# Appendix: Athermal interstitial migration by alternating charge capture

## A.1 Premises and geometry

A self-interstitial moves through an otherwise perfect diamond lattice of cubic lattice constant $a$. Electron irradiation maintains uniform, steady densities $n$ and $p$ of free electrons and holes. The model rests on four assumptions.

1. The interstitial has two charge states that differ by one elementary charge. State 1, the more positive, is stable at tetrahedral (T) sites. State 2 is stable at hexagonal (H) sites.
2. State 1 captures an electron at the rate $R_1=c_n n$, and state 2 captures a hole at the rate $R_2=c_p p$, where $c_n$ and $c_p$ are capture coefficients. The captures are Poisson events, and each rate is the total rate per defect.
3. After a capture the occupied site is unstable, and the interstitial relaxes without a barrier to a nearest site of the other kind. The relaxation is instantaneous and reaches each such site with equal probability, independently of the earlier history.
4. There is no thermal hopping, thermal emission of carriers, trapping or drift in a field.

The T sites form a diamond lattice of their own, with sublattices A and B. Each A site is linked to four B sites by the vectors

$$
\mathbf d_j=\frac a4(1,1,1),\quad \frac a4(1,-1,-1),\quad \frac a4(-1,1,-1),\quad \frac a4(-1,-1,1),
$$

which obey

$$
\sum_j\mathbf d_j=0,\qquad \sum_j(\mathbf q\cdot\mathbf d_j)^2=\frac{a^2q^2}{4} \tag{A1}
$$

for any vector $\mathbf q$. An H site lies at the midpoint of each link. A T site therefore has four H neighbours, and an H site has two T neighbours. Each Cartesian component of a jump is $\pm b$, with $b=a/8$, and the squared jump length is $\ell^2=3b^2$.

Cubic symmetry makes the diffusion tensor isotropic. The coefficient $D$ is defined by $\langle x^2\rangle/t\to 2D$ at long times $t$, where $x$ is the displacement along a cube axis.

## A.2 The two-site chain

Of the four jumps that leave any T site, two change $x$ by $+b$ and two by $-b$. Of the two jumps that leave any H site, one changes $x$ by $+b$ and the other by $-b$. These probabilities do not depend on the transverse position or the sublattice. The motion along $x$ is thus itself a Markov process, on a chain with T planes at even and H planes at odd multiples of $b$. Its cell has one site for each charge state, the fewest that can hold both captures.

The probabilities of the planes obey

$$
\begin{aligned}
\dot P_{\mathrm T}(x)&=-R_1P_{\mathrm T}(x)+\tfrac12R_2\,[P_{\mathrm H}(x-b)+P_{\mathrm H}(x+b)],\\
\dot P_{\mathrm H}(x)&=-R_2P_{\mathrm H}(x)+\tfrac12R_1\,[P_{\mathrm T}(x-b)+P_{\mathrm T}(x+b)].
\end{aligned} \tag{A2}
$$

For modes proportional to $e^{iqx+\lambda t}$, the exponent $\lambda$ is an eigenvalue of

$$
M(q)=\begin{pmatrix}-R_1&R_2\cos qb\\ R_1\cos qb&-R_2\end{pmatrix},
$$

so that

$$
(\lambda+R_1)(\lambda+R_2)=R_1R_2\cos^2 qb. \tag{A3}
$$

With $S=R_1+R_2$ the roots are

$$
\lambda_\pm=-\frac S2\pm\frac12\sqrt{S^2-4R_1R_2\sin^2 qb}. \tag{A4}
$$

At $q=0$ the root $\lambda_-=-S$ describes the relaxation of the charge populations to the stationary fractions $f_{\mathrm T}=R_2/S$ and $f_{\mathrm H}=R_1/S$. The other root is diffusive, $\lambda_+=-Dq^2+O(q^4)$, with

$$
\boxed{D=b^2\,\frac{R_1R_2}{S}=\frac{a^2}{64}\,\frac{R_1R_2}{R_1+R_2}.} \tag{A5}
$$

The chain also gives the mean-square displacement at all times. An interstitial that starts on a T site is in state 1 with probability $w(t)=f_{\mathrm T}+f_{\mathrm H}e^{-St}$. A jump changes $x^2$ by $b^2\pm2xb$, which averages to $b^2$. Hence

$$
\frac{d\langle x^2\rangle}{dt}=b^2\,[R_1w+R_2(1-w)],
$$

and integration gives

$$
\langle x^2\rangle=2Dt+b^2\,\frac{R_1(R_1-R_2)}{S^2}\left(1-e^{-St}\right). \tag{A6}
$$

The second term tends to a constant, so the long-time slope confirms (A5). The same argument holds along each cube axis, and the total squared displacement is $\langle r^2\rangle=3\langle x^2\rangle$.

## A.3 Comparison with the general statement

**Arbitrary wave vector.** The primitive cell of the full network holds two T sites and four H sites, with mode amplitudes $P_A$, $P_B$ and $P_j$. With $u_j=e^{i\mathbf q\cdot\mathbf d_j/2}$ the rate equations become

$$
\begin{aligned}
(\lambda+R_1)P_A&=\tfrac12R_2\sum_j u_jP_j,\\
(\lambda+R_1)P_B&=\tfrac12R_2\sum_j u_j^*P_j,\\
(\lambda+R_2)P_j&=\tfrac14R_1\,(u_j^*P_A+u_jP_B).
\end{aligned}
$$

Elimination of the $P_j$ factorises the determinant into $(\lambda+R_2)^2$ and two quadratics, whose roots satisfy

$$
(\lambda+R_1)(\lambda+R_2)=\tfrac12R_1R_2\,(1\pm|\gamma|),\qquad \gamma=\frac14\sum_je^{i\mathbf q\cdot\mathbf d_j}. \tag{A7}
$$

Along a cube axis $\gamma=\cos 2qb$, and for $|q|\le2\pi/a$ the upper sign reproduces (A3). For any direction, (A1) gives $|\gamma|=1-a^2q^2/32+O(q^4)$. The root that vanishes at $\mathbf q=0$ then obeys $S\lambda=-R_1R_2a^2q^2/64$ to second order in $q$, which is (A5) again.

**Arbitrary waiting times.** Replace the Poisson captures by independent waiting times, drawn from one distribution for each charge state, with finite means $\tau_1$ and $\tau_2$. Let them be independent of the jump directions. Each jump has zero mean whatever the preceding path, so the cross terms in $\langle r^2\rangle$ vanish. This leaves $\langle r^2\rangle=\ell^2\langle N\rangle$, where $N$ counts the jumps up to time $t$.

A cycle T → H → T contains two jumps and lasts $\tau=\tau_1+\tau_2$ on average. The elementary renewal theorem gives $\langle N\rangle/t\to2/\tau$, and therefore

$$
D=\frac{2\ell^2}{6\tau}=\frac{a^2}{64\,(\tau_1+\tau_2)}. \tag{A8}
$$

The chain is the case $\tau_i=1/R_i$. The factor $1/64$ can also be read from one cycle. Half of the cycles return to the starting site, and half end at a squared distance $3a^2/16$. The mean is $3a^2/32$, and division by 6 gives $a^2/64$.

**The slower capture sets the limit.** Let $R_<$ be the smaller rate and $R_>$ the larger. Then

$$
D=\frac{D_{\max}}{1+R_</R_>},\qquad D_{\max}=\frac{a^2R_<}{64}, \tag{A9}
$$

so that $D_{\max}/2\le D<D_{\max}$. Differentiation of (A5) gives

$$
\frac{\partial\ln D}{\partial\ln R_1}=f_{\mathrm T},\qquad \frac{\partial\ln D}{\partial\ln R_2}=f_{\mathrm H}.
$$

Each capture thus controls $D$ in proportion to the time spent waiting for it.

The diffusion coefficient $D$, in units of $a^2R_1/64$, is plotted against $R_2/R_1$ at fixed $R_1$, together with its bounds $D_{\max}$ and $D_{\max}/2$. It grows in proportion to $R_2$ while hole capture is much the slower step, and it saturates at $a^2R_1/64$ once electron capture sets the limit. The two regimes meet at $R_1=R_2$, where $D$ touches the lower bound.

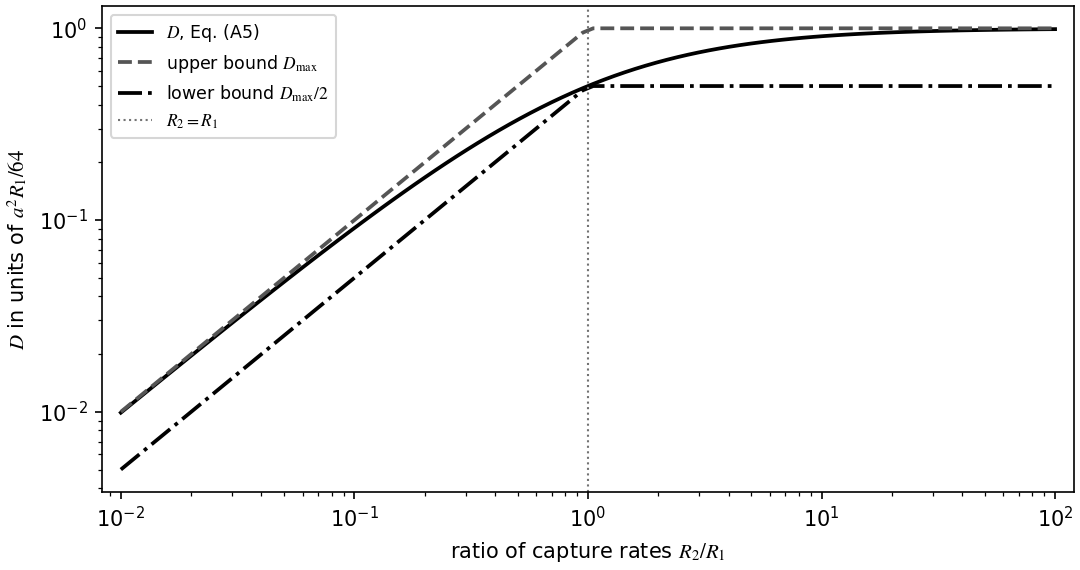

Each cycle consumes one electron and one hole, so $D$ equals $a^2/64$ times the recombination rate per defect. No Boltzmann factor of a migration barrier appears, and temperature enters through $R_1$ and $R_2$ alone. In this sense the migration is athermal.

## A.4 Numbers for a model of irradiated p-type silicon

Consider a model of p-type silicon under electron irradiation at $T=$ 4 K. The following parameters are all assumed, and the results belong to the model.

| Parameter | Assumed value |
|---|---|
| $a$ | 0.54 nm |
| $n$ | 10⁹ cm⁻³ |
| $p$ | 10¹⁰ cm⁻³ |
| $c_n$ | 10⁻⁷ cm³/s |
| $c_p$ | 10⁻⁹ cm³/s |

The rates are $R_1=$ 100 s⁻¹ and $R_2=$ 10 s⁻¹, so hole capture is the slower step. A cycle lasts 0.110 s on average, and the interstitial spends a fraction 0.909 of its time on H sites. Equation (A5) gives $D=$ 4.14 × 10⁻¹⁶ cm²/s. After 3600 s of irradiation, (A6) gives a root-mean-square displacement $\langle r^2\rangle^{1/2}=$ 29.9 nm.

The next table varies the assumed $c_p$ at fixed $R_1$. As hole capture becomes the faster step, $D$ approaches $a^2R_1/64=$ 4.56 × 10⁻¹⁵ cm²/s.

| $c_p$ (cm³/s) | $R_2$ (s⁻¹) | $f_{\mathrm T}$ | $D$ (cm²/s) | $D/D_{\max}$ |
|---|---|---|---|---|
| 10⁻¹⁰ | 1 | 0.00990 | 4.51 × 10⁻¹⁷ | 0.990 |
| 10⁻⁹ | 10 | 0.0909 | 4.14 × 10⁻¹⁶ | 0.909 |
| 10⁻⁸ | 100 | 0.500 | 2.28 × 10⁻¹⁵ | 0.500 |
| 10⁻⁷ | 1000 | 0.909 | 4.14 × 10⁻¹⁵ | 0.909 |
| 10⁻⁶ | 10000 | 0.990 | 4.51 × 10⁻¹⁵ | 0.990 |

The coefficient can be expressed as an equivalent barrier. An uncorrelated walk between neighbouring T sites, with total jump rate $\nu e^{-E/k_{\mathrm B}T}$ and squared step $3a^2/16$, has the diffusion coefficient $(a^2/32)\,\nu e^{-E/k_{\mathrm B}T}$. This equals (A8) at the barrier

$$
E^*=k_{\mathrm B}T\ln(2\nu\tau). \tag{A10}
$$

For an assumed attempt frequency $\nu=$ 10¹³ s⁻¹ and the cycle time found above, $E^*=$ 9.80 meV. At 4 K, alternating capture in this model moves the interstitial faster than such a thermal walk over any higher barrier.